QUESTION: Does the bit line of a NOR array settle or oscillate when unselected cells leak during programming?

I want the drain voltage that a floating-gate cell receives while it is being programmed. Its bit line also connects to the drains of N unselected cells. Their word lines and sources are grounded, but the bit line pulls their floating gates up through the drain capacitance. They therefore carry a subthreshold current that rises exponentially with the bit-line voltage V_BL. This current flows through the resistance R of the supply and lowers V_BL.

I tried to find V_BL by repetition: compute the leakage at the unloaded voltage, subtract the drop across R, compute the leakage again at the new voltage, and so on. For small N the values settle. For large N they jump between a high and a low voltage. Is there a closed formula for V_BL, and does the jumping mean that the bit line itself has no steady voltage?

ANSWER

There is one steady voltage, and it is stable. If V_S is the bit-line voltage without leakage, a the drain coupling of the floating gate, v the subthreshold slope voltage referred to the floating gate, and I₀ the prefactor of the leakage of one cell, then

V_BL = V_S − (v/a) · W[(a R N I₀ / v) · exp(a V_S / v)],

where W is the Lambert function, defined for positive z as the solution of W exp(W) = z. The jumping belongs to the repetition scheme, as section 5 shows.

1. Premises

(a) The bit line is at one potential V_BL. An ideal source V_P feeds it through a constant resistance R. All currents are steady until section 6.

(b) The selected cell draws a programming current I_P that does not depend on V_BL.

(c) In each unselected cell the control gate, source and body are at 0 V. The capacitances from the floating gate to the control gate, drain, source and body are constants C_G, C_D, C_S and C_B. The floating gate holds a fixed charge Q.

(d) An unselected cell conducts by subthreshold diffusion. With V_F the floating-gate potential and V_T the threshold referred to the floating gate, its current is

I = I_T · exp[(V_F − V_T)/v] · [1 − exp(−V_BL/u)], with u = kT/q.

Here v is the rise of V_F that multiplies the current by e, and v = n u with a constant ideality factor n. The threshold V_T does not depend on V_BL.

(e) V_F stays below V_T, and V_BL is much larger than u. The last bracket in (d) is then replaced by 1.

(f) The bit line has no other leakage path.

2. From drain coupling to leakage

The charge on the floating gate is the sum of the charges on its four capacitors:

Q = C_G V_F + C_D (V_F − V_BL) + C_S V_F + C_B V_F.

Collect the terms in V_F and write C_T = C_G + C_D + C_S + C_B:

V_F = Q/C_T + a V_BL, with a = C_D/C_T.   (1)

The drain coupling a is thus the fraction of the bit-line voltage that appears on the floating gate. Insert (1) into the current of premise (d), with the bracket equal to 1:

I = I_T · exp[(Q/C_T − V_T)/v] · exp(a V_BL/v).

The first two factors do not contain V_BL. Call their product I₀:

I = I₀ exp(a V_BL/v), I₀ = I_T exp(−d/v), d = V_T − Q/C_T.   (2)

The voltage d is the distance of the floating gate below threshold when the drain coupling contributes nothing. I₀ is the prefactor of the saturated law (2), not the current at zero drain voltage: the full expression in (d) vanishes there.

N equal cells draw N I₀ exp(a V_BL/v). If the cells hold different charges, each has its own I₀ but the same exponential factor, so N I₀ is replaced by the sum of the individual prefactors and nothing else changes.

A short channel can also let the drain lower the threshold directly. If V_T = V_T0 − λ V_BL with constant λ, the exponent in (2) contains (a + λ) V_BL instead of a V_BL. Every result below then holds with a replaced by a + λ, and with V_T0 in place of V_T in d. The derivation continues with λ = 0.

3. The circuit equation

The current through R is the programming current plus the leakage:

(V_P − V_BL)/R = I_P + N I₀ exp(a V_BL/v).

Multiply by R and define

V_S = V_P − R I_P.   (3)

This is the bit-line voltage when the unselected cells do not leak. The circuit equation becomes

V_BL = V_S − R N I₀ exp(a V_BL/v).   (4)

The constant programming current has been absorbed in V_S, so the leakage sees a supply of voltage V_S and resistance R.

Equation (4) has exactly one real solution. To see this, write it as g(V_BL) = V_S with

g(V) = V + R N I₀ exp(a V/v).

Both terms of g increase with V, and g runs from −∞ to +∞, so it takes the value V_S once. The solution is positive if g(0) < V_S, that is, if R N I₀ < V_S. Premise (e) demands more than a positive value, namely V_BL much larger than u, and this is checked in the illustration.

4. Solving for the bit-line voltage

Let y = V_S − V_BL be the voltage lost to leakage. Replace V_BL by V_S − y in (4):

y = R N I₀ exp(a V_S/v) · exp(−a y/v).

Multiply both sides by (a/v) exp(a y/v):

(a y/v) · exp(a y/v) = (a R N I₀/v) · exp(a V_S/v).   (5)

Call the right side z. It is a positive pure number. With x = a y/v, equation (5) reads x exp(x) = z. Since exp(x) is positive, x must be positive too. For positive x the function x exp(x) rises from 0 without bound, so there is one solution, x = W(z), on the principal branch. Hence y = (v/a) W(z), and

V_BL = V_S − (v/a) W(z), z = (a R N I₀/v) exp(a V_S/v).   (6)

This is the formula stated at the top.

The first step of your repetition scheme takes the leakage at V_S and predicts the drop

D₀ = R N I₀ exp(a V_S/v) = (v/a) z.

The definition of W gives W = z exp(−W), so the self-consistent drop is

y = D₀ exp(−W).   (7)

The factor exp(−W) is smaller than 1 and expresses negative feedback: a lower bit line pulls the floating gates down, and the cells leak less.

5. Why the repetition scheme jumps

The scheme computes the next voltage from the present one by

V_next = h(V), h(V) = V_S − R N I₀ exp(a V/v).

Its fixed point is the solution of (4). Since h decreases with V, a value above the solution is followed by one below it, and the reverse. The slope of h at the fixed point decides whether the deviations shrink:

h′(V_BL) = −(a/v) R N I₀ exp(a V_BL/v) = −(a/v)(V_S − V_BL) = −W(z).

The second equality uses (4) and the third uses (6). A small deviation is therefore multiplied by −W in each pass. For W < 1 it dies out. For W > 1 it grows, and the scheme cannot settle on the solution by small corrections.

The border W = 1 corresponds to z = e and to a lost voltage y = v/a. Solving z = e for the number of cells gives

N₁ = [v/(a R I₀)] · exp(1 − a V_S/v).   (8)

Since z is proportional to N and W increases with z, W is above 1 for N > N₁. This is why your scheme settles for small N and jumps for large N.

6. What the bit line does instead

Add a constant capacitance C from the bit line to ground, and let the floating gates and channel currents follow V_BL without delay. The current that charges C is the supply current minus the currents drawn by the cells:

C dV/dt = (V_S − V)/R − N I₀ exp(a V/v).

The right side decreases with V and is zero at the solution of (4). It is positive below that voltage and negative above it. Throughout the range in which (2) holds, the bit line therefore moves toward the steady value from either side, and it does not cross it.

For a small deviation δ from the steady value, expand the right side to first order. Its derivative at V_BL is

−1/R − (a/v) N I₀ exp(a V_BL/v) = −(1 + W)/R,

again by (4) and (6). Thus dδ/dt = −δ (1 + W)/(R C), and the deviation decays with the time constant R C/(1 + W). A larger leakage term shortens this time. The same number W that makes the repetition scheme diverge makes the circuit settle faster.

7. How the voltage responds to supply and cell count

Differentiate (4) with respect to V_S at fixed R, N and I₀:

dV_BL/dV_S = 1 − (a/v) R N I₀ exp(a V_BL/v) · dV_BL/dV_S = 1 − W · dV_BL/dV_S.

Solving for the derivative gives

dV_BL/dV_S = 1/(1 + W).   (9)

At W = 1, half of a small increase in supply voltage reaches the bit line. At larger W the fraction is smaller. In this sense the bit-line voltage collapses: it stops following the supply, but it does so continuously.

The logarithm of W exp(W) = z is W = ln z − ln W. Inserting this into (6) and using ln z = ln(a R N I₀/v) + a V_S/v cancels the explicit V_S:

V_BL = (v/a) · { ln[v/(a R N I₀)] + ln W(z) }.   (10)

The supply voltage now enters through ln W alone.

For the cell count, differentiate (4) with respect to ln N at fixed V_S. The leakage term is (v/a) W at the solution, so

dV_BL/d(ln N) = −(v/a) W − W · dV_BL/d(ln N),

which gives

dV_BL/d(ln N) = −(v/a) · W/(1 + W).   (11)

Since W/(1 + W) < 1, multiplying the number of leaking cells by e lowers the bit line by less than v/a.

Equation (4) also answers the design question directly. To obtain a target voltage V_t on the bit line, the unloaded voltage must be

V_S(needed) = V_t + R N I₀ exp(a V_t/v).   (12)

If the target is the original V_S, the added voltage is D₀. The first step of your scheme thus has a physical meaning: it gives the increase in supply that would restore the bit line to its unloaded value, rather than the drop that occurs.

8. Numerical illustration

Take a model short-channel cell with drain coupling a = 0.2 at T = 300 K. The bit line has N = 1023 unselected cells, all with the same charge, and the source voltage is V_P = 5 V.

The remaining parameters are assumed:

ideality factor n = 1.6
current prefactor I_T = 1 µA
distance below threshold d = 0.95 V
supply resistance R = 10 kΩ
programming current I_P = 50 µA

The slope voltage is v = n kT/q = 41.4 mV, so v/a = 207 mV. By (3), the voltage without leakage is V_S = 4.50 V. By (2), the leakage prefactor is I₀ = 1.06 × 10⁻¹⁶ A.

The argument of the Lambert function and its value are

z = 14.8, W(z) = 2.000.

Equation (6) then gives

lost voltage y = 0.414 V,
V_BL = 4.086 V.

The leakage of all unselected cells together is y/R = 41.4 µA, in addition to the programming current.

The repetition scheme started at V_S predicts a first drop D₀ = 3.05 V. Its successive voltages are 1.45 V, 4.50 V and 1.45 V. They lie alternately below and above the solution, as expected for W > 1. By (8), the border W = 1 lies at N₁ = 188, below the number of cells on this bit line.

The steady voltage from (6) is compared here with the values on which the repetition scheme, started at V_S, ends up, for different numbers of cells N at fixed V_S = 4.50 V, R = 10 kΩ and the other cell parameters above. Up to N₁ the scheme arrives at the steady voltage. Beyond N₁ it alternates between a high and a low value that move apart, while the steady voltage continues smoothly between them.

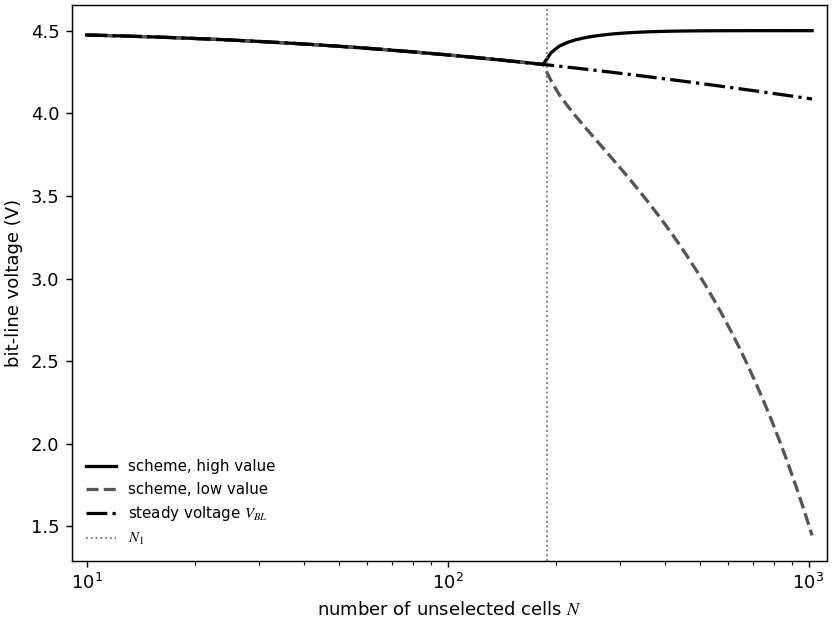

By (9), a small increase in V_S reaches the bit line with the fraction 0.333. To bring V_BL back to 4.50 V with the same programming current, (12) requires an unloaded voltage of 7.55 V. By (3), this means a source voltage V_P of 8.05 V.

The premises can be checked at the solution. The floating gates of the unselected cells are 0.133 V below threshold, and they remain below it even when V_BL equals the original V_S. Keeping the bracket 1 − exp(−V_BL/u) from premise (d) and solving the circuit equation numerically gives V_BL = 4.086 V, in agreement with (6).

For this model, the bit line settles at 4.086 V.